\subsection*{The model and the claim}

\textbf{Student:} A copper pillar pattern has an open-area fraction that varies across the die. Where more resist is open, more current can enter. Why would the pillars there not be taller?

\textbf{Lecturer:} Because height follows the current per open area, and more openings also share the current. We need two current densities. Let $i$ be the current per open area, the feature current density, and let $j$ be the current per total area of the resist plane. Then $j=qi$, where
\begin{equation}
q(x)=q_0\,(1+\epsilon\cos kx),\qquad 0<\epsilon\ll 1 .
\label{eq:q}
\end{equation}
The features are much finer than $1/k$, so $q$, $i$ and $j$ are smooth averages over many openings.

\textbf{Student:} And the signs?

\textbf{Lecturer:} The resist plane is $z=0$, the electrolyte fills $z>0$, and current towards the cathode counts as positive. With conductivity $K$ and electrolyte potential $\varphi$, Ohm's law gives $j=K\,\partial_z\varphi$ at $z=0$. The seed layer is an equipotential, and every feature obeys the same linear polarisation law
\begin{equation}
\varphi(x,0)=E+R\,i(x),
\label{eq:pol}
\end{equation}
with $E$ constant and $R$ the resistance times open area. The anode is distant, and the mean of $j$ is held at $j_0=q_0i_0$. The claim, to first order in $\epsilon$, is
\begin{equation}
\frac{i-i_0}{i_0}=-\frac{\epsilon\cos kx}{1+w},\qquad w=\frac{KRk}{q_0}.
\label{eq:claim}
\end{equation}

\textbf{Student:} That is a current. You promised a height.

\textbf{Lecturer:} Take vertical resist walls, a uniform current efficiency, and $q$, $K$ and $R$ constant in time. By Faraday's law the height $h$ is then proportional to $i$, with the same factor everywhere. So $h/h_0-1=i/i_0-1$, where $h_0$ is the height at current density $i_0$.

\subsection*{First derivation: the potential}

\textbf{Student:} Then derive it.

\textbf{Lecturer:} Charge conservation with uniform $K$ gives $\nabla^2\varphi=0$. For $\epsilon=0$ the solution is
\begin{equation}
\varphi_0=E+Ri_0+\frac{q_0i_0}{K}\,z .
\end{equation}
Now write $\varphi=\varphi_0+\epsilon\varphi_1$. The mean current is already carried by $\varphi_0$, so the gradient of $\varphi_1$ vanishes far from the cathode. Try
\begin{equation}
\varphi_1=A\cos kx\;\mathrm{e}^{-kz}.
\end{equation}
Its second derivatives in $x$ and $z$ are $-k^2\varphi_1$ and $+k^2\varphi_1$, so Laplace's equation holds.

\textbf{Student:} What fixes $A$?

\textbf{Lecturer:} The current that arrives from the electrolyte must enter the openings:
\begin{equation}
K\,\partial_z\varphi=\frac{q\,(\varphi-E)}{R}\qquad\text{at } z=0 .
\label{eq:bc}
\end{equation}
Collect the terms of first order in $\epsilon$. The left side gives $-KkA\cos kx$. The right side has two parts, the changed open area at the old potential and the old open area at the changed potential:
\begin{equation}
-KkA=q_0i_0+\frac{q_0A}{R}
\quad\Longrightarrow\quad
A=-\frac{q_0i_0R}{q_0+KRk}.
\end{equation}
By \eqref{eq:pol}, the change in $i$ is $\epsilon A\cos kx/R$. Dividing by $i_0$ gives
\begin{equation}
\frac{i-i_0}{i_0}=-\frac{q_0}{q_0+KRk}\,\epsilon\cos kx=-\frac{\epsilon\cos kx}{1+w}.
\end{equation}

\textbf{Student:} You guessed one cosine. Why can't other terms hide in $\varphi_1$?

\textbf{Lecturer:} Add a term $B\cos(nkx)\,\mathrm{e}^{-nkz}$ with $n\ge 2$, or a sine term with $n\ge 1$. The density has no such harmonic at first order, so \eqref{eq:bc} demands $-KnkB=q_0B/R$. The coefficients have opposite signs, hence $B=0$. An added constant $C$ carries no electrolyte current, so $q_0C/R=0$ and $C=0$.

\subsection*{Second derivation: least dissipation}

\textbf{Student:} I'd like a route that does not begin with a decaying exponential.

\textbf{Lecturer:} Then let the current choose its own path. Consider one period in $x$, per unit length in the third direction, up to a far plane $z=L$ where the current is uniform. Among all periodic, divergence-free current fields $\mathbf J$ with mean $j_0$ towards the cathode, the actual one minimises
\begin{equation}
D=\iint\frac{|\mathbf J|^2}{K}\,dx\,dz+\int\frac{R\,j^2}{q}\,dx,
\qquad j=-J_z(x,0).
\label{eq:D}
\end{equation}

\textbf{Student:} Why should I believe that? The constant $E$ is not even in it.

\textbf{Lecturer:} Start from the actual field $\mathbf J=-K\nabla\varphi$ and add an allowed change $\delta\mathbf J$. It is divergence-free, does not cross the far plane, and satisfies $\int\delta j\,dx=0$. By Gauss's theorem, $\iint\mathbf J\cdot\delta\mathbf J\,dx\,dz/K=-\int\varphi(x,0)\,\delta j\,dx$. The part of the change in $D$ that is linear in $\delta\mathbf J$ is therefore
\begin{equation}
2\int\bigl[R\,i-\varphi(x,0)\bigr]\delta j\,dx=-2E\int\delta j\,dx=0 .
\end{equation}
The remaining part is $D$ evaluated for $\delta\mathbf J$ itself, which is positive unless $\delta\mathbf J=0$. So the actual field is the minimum, and $E$ drops out because the total current is fixed.

\textbf{Student:} Fine. What do we vary?

\textbf{Lecturer:} The amplitude $a$ in
\begin{equation}
j=j_0\,(1+\epsilon a\cos kx).
\end{equation}
First find the cheapest way to carry the modulated part through the electrolyte. Write its components as
\begin{equation}
J_z=-\epsilon aj_0\cos kx\,f(z),\qquad
J_x=\frac{\epsilon aj_0}{k}\sin kx\,f'(z),
\end{equation}
with $f(0)=1$ and $f(L)=0$. Their divergence is zero for any such $f$. Let $L\to\infty$ at fixed $k$. The uniform current has the same dissipation for every trial, so subtract it before this limit; its cross term with the modulation averages to zero over $x$. The mean extra dissipation per area is
\begin{equation}
\frac{(\epsilon aj_0)^2}{2K}\int_0^\infty\left(f^2+\frac{f'^2}{k^2}\right)dz .
\end{equation}
Complete the square:
\begin{equation}
\int_0^\infty\left(f^2+\frac{f'^2}{k^2}\right)dz
=\int_0^\infty\left(f+\frac{f'}{k}\right)^2dz+\frac1k .
\end{equation}
The last term comes from $-\int_0^\infty 2ff'\,dz/k=f(0)^2/k$. The least value is $1/k$, reached when $f'=-kf$.

\textbf{Student:} So the exponential comes out instead of going in. And the openings?

\textbf{Lecturer:} Expand their dissipation to second order and average over $x$:
\begin{equation}
\frac{Rj_0^2}{q_0}\left\langle\frac{(1+\epsilon a\cos kx)^2}{1+\epsilon\cos kx}\right\rangle
=\frac{Rj_0^2}{q_0}\left[1+\frac{\epsilon^2}{2}(a-1)^2\right]+O(\epsilon^3).
\end{equation}
The part of the total that depends on $a$ is, to order $\epsilon^2$,
\begin{equation}
\frac{\epsilon^2j_0^2}{2}\left[\frac{R}{q_0}(a-1)^2+\frac{a^2}{Kk}\right].
\label{eq:total}
\end{equation}
The first term favours $a=1$, which makes $i$ uniform. The second favours $a=0$, which makes $j$ uniform. Setting the derivative to zero gives
\begin{equation}
\frac{R}{q_0}(a-1)+\frac{a}{Kk}=0
\quad\Longrightarrow\quad a=\frac{w}{1+w}.
\end{equation}
Since $i=j/q$, first order in $\epsilon$ gives
\begin{equation}
\frac{i-i_0}{i_0}=\epsilon\,(a-1)\cos kx=-\frac{\epsilon\cos kx}{1+w}.
\end{equation}

\textbf{Student:} Could a different harmonic in $j$ lower $D$ further?

\textbf{Lecturer:} No. At order $\epsilon^2$ the harmonics are orthogonal, so each extra one adds a positive square in the openings and another in the electrolyte. The minimum sets its amplitude to zero.

\subsection*{Reading the transfer function}

\textbf{Student:} A die is large compared with a pillar. So a die-scale density change prints fully?

\textbf{Lecturer:} Pillar size is the wrong ruler. The result compares $1/k$ with the length $KR/q_0$. For $w\to0$ the relative height modulation tends to $-\epsilon\cos kx$: the density prints fully, with inverted sign. For $w\to\infty$ it tends to zero. The modulation has half its long-wave amplitude at $w=1$, which is the wavelength
\begin{equation}
\lambda_{1/2}=\frac{2\pi KR}{q_0}.
\end{equation}

\textbf{Student:} Put in numbers for a density wave of 10 mm.

\textbf{Lecturer:} Take a model acid copper bath with an assumed conductivity of 20 S/m and an assumed polarisation resistance of 1 $\Omega\,$cm$^2$. The pattern has an assumed mean open fraction of 0.25 and an assumed $\epsilon$ of 0.1. Then $w$ is 5.03, and $\lambda_{1/2}$ is 50.3 mm. The density wave is shorter than $\lambda_{1/2}$, so it lies on the suppressed side.

\textbf{Student:} And the pillars?

\textbf{Lecturer:} For $h_0$ equal to 50 $\mu$m, the height amplitude is
\begin{equation}
\Delta h=\frac{\epsilon h_0}{1+w},
\end{equation}
which is 0.830 $\mu$m, or 1.66 percent of $h_0$. The pillars are shortest where the pattern is densest, and the difference between tallest and shortest is 1.66 $\mu$m. Full printing would give an amplitude of 5 $\mu$m. These heights belong to the model bath.

\textbf{Student:} If I lower the conductivity, do the heights become more even?

\textbf{Lecturer:} The reverse. Lower $K$ lowers $w$ and raises $\Delta h$ at fixed $R$, $q_0$ and $k$. Sideways current in the electrolyte then costs more, so less of it reaches the dense regions.

The wavelength $\lambda=2\pi/k$ is varied in the plot of $\Delta h$, for the model bath at 20 S/m and for a bath of half that conductivity, with $R$ = 1 $\Omega\,$cm$^2$, $q_0$ = 0.25, $\epsilon$ = 0.1 and $h_0$ = 50 $\mu$m held fixed. Both curves rise towards full printing at long wavelengths, and the less conductive bath gives the larger amplitude throughout. At the marked $\lambda_{1/2}$ the curve of the model bath has reached half of full printing.

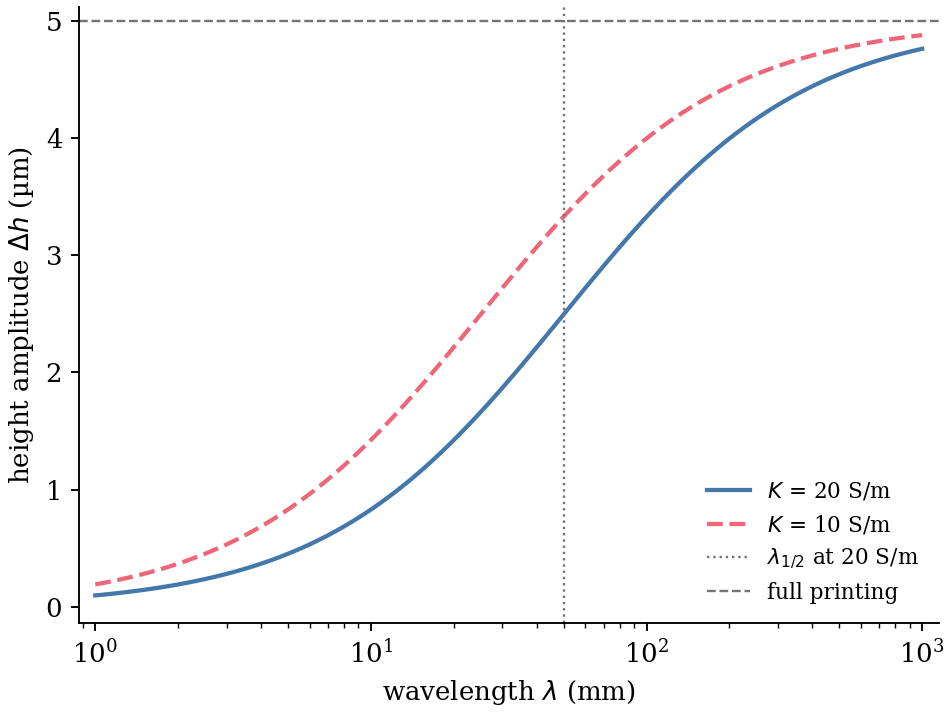

\subsection*{What each route assumes}

\textbf{Student:} Which premises do the two routes share?

\textbf{Lecturer:} Both use a flat resist plane with features much finer than $1/k$, uniform $K$, an equipotential seed layer, and the law \eqref{eq:pol} with the same $E$ and $R$ for all features. Both fix the mean current, keep the leading order in $\epsilon$, and send the anode to infinity at fixed $k$. The long-wave limit is taken after that. The step to height adds the premises on walls, efficiency and constancy in time.

\textbf{Student:} And where do they differ?

\textbf{Lecturer:} The potential route assumes that $\varphi_1$ has a vanishing gradient far away, and it matches currents at the resist plane at first order. The dissipation route assumes a uniform current through the far plane before $L\to\infty$. It needs positive $K$, $R$ and $q$ for a minimum, and it expands $D$ to second order because the first-order terms average to zero. Its trial fields need to conserve charge; the minimisation supplies their decay and the division of current among the openings.